# Estimating a conductivity from hopping contours

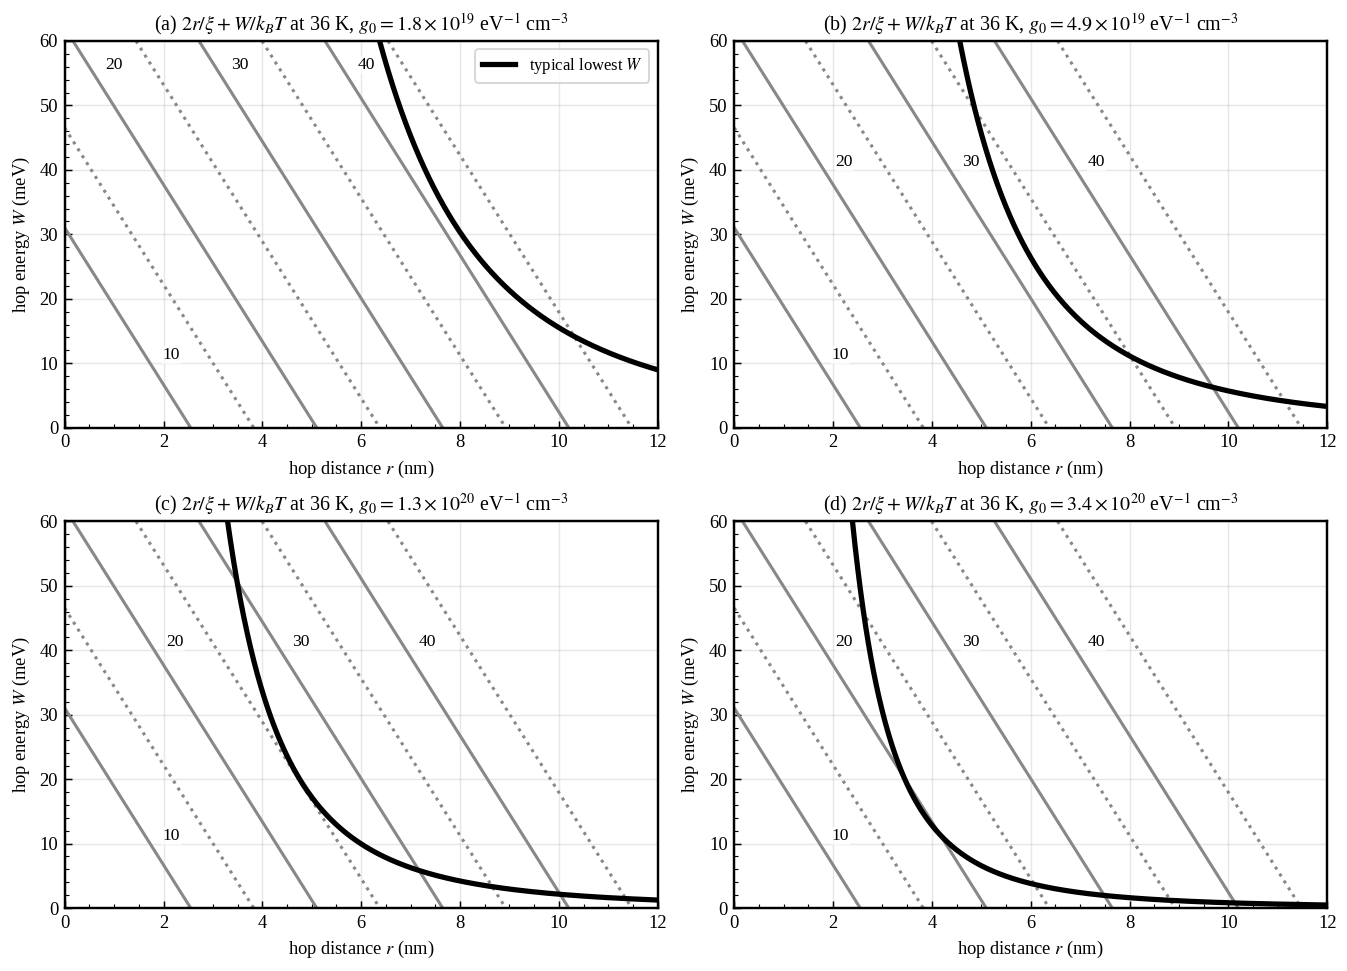

The panels describe a three-dimensional model amorphous semiconductor with a constant density of localised states $g_0$. Grey lines join hops of equal $u=2r/\xi+W/k_BT$, where $\xi$ is the localisation length; a hop's rate falls as $e^{-u}$. The black curve, $W\propto 1/(g_0r^3)$, gives the typical lowest energy cost at distance $r$, with a coefficient taken from percolation theory.

**1. What is the localisation length?**

Follow the line labelled 20 down to the horizontal axis. There $W=0$, so $\xi$ is one tenth of the distance you read: about 0.5 nm. The spacing of the lines along the axis is the same in all panels, because $\xi$ is held fixed.

**2. In panel (c), how much energy does the easiest hop cost?**

The easiest hop lies where the black curve just grazes a grey line, here a dotted one. The contact looks long, so its centre is hard to place by eye, but equal slopes fix it:

$$\frac{3W}{r}=\frac{2k_BT}{\xi}\quad\Rightarrow\quad \frac{W}{k_BT}=\frac13\,\frac{2r}{\xi}.$$

Energy therefore supplies one quarter of $u$, and distance three quarters. Take a quarter of the grazed line's value and multiply by $k_BT=3.10$ meV: the cost is about 19 meV. The black curve at that height gives the hop length.

**3. By what factor does the hopping conductivity rise from panel (a) to panel (b)?**

Neither curve grazes a drawn line, so use (c) as the calibration. Minimising $u$ along the black curve gives $u_{\min}\propto g_0^{-1/4}$ at fixed $T$ and $\xi$. The value grazed in (c) must be multiplied by $(13/1.8)^{1/4}=1.639$ for (a) and by $(13/4.9)^{1/4}=1.276$ for (b). The two minima then differ by about 9.1. With the same conductivity prefactor, the gain is

$$e^{9.1}\approx 9\times10^3,$$

for a density of states only 2.7 times larger. You can check the minima against the pairs of grey lines that bracket them in (a) and (b).

**4. Electron–electron repulsion opens a Coulomb gap in the density of states, estimated at 12.3 meV wide for panel (b) and growing as $g_0^{1/2}$. At what $g_0$ does the easiest hop cost as much as the gap is wide?**

The quarter rule gives about 25 meV for the hop in (b), twice the gap. As $g_0$ rises, the hop energy falls as $g_0^{-1/4}$ while the gap widens, so their ratio falls as $g_0^{-3/4}$. It reaches one when $g_0$ has grown by $2^{4/3}\approx2.5$:

$$g_0\approx1.2\times10^{20}\ \mathrm{eV^{-1}\,cm^{-3}}.$$

That is almost panel (c). The gap width is itself an estimate, so this marks a crossover, not a sharp threshold. Adding states makes hopping easier, yet it also undermines the constant density assumed here: the gain from (a) to (b) stands on firmer ground than a similar estimate from (c) to (d).

The run behind this took 0.02 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
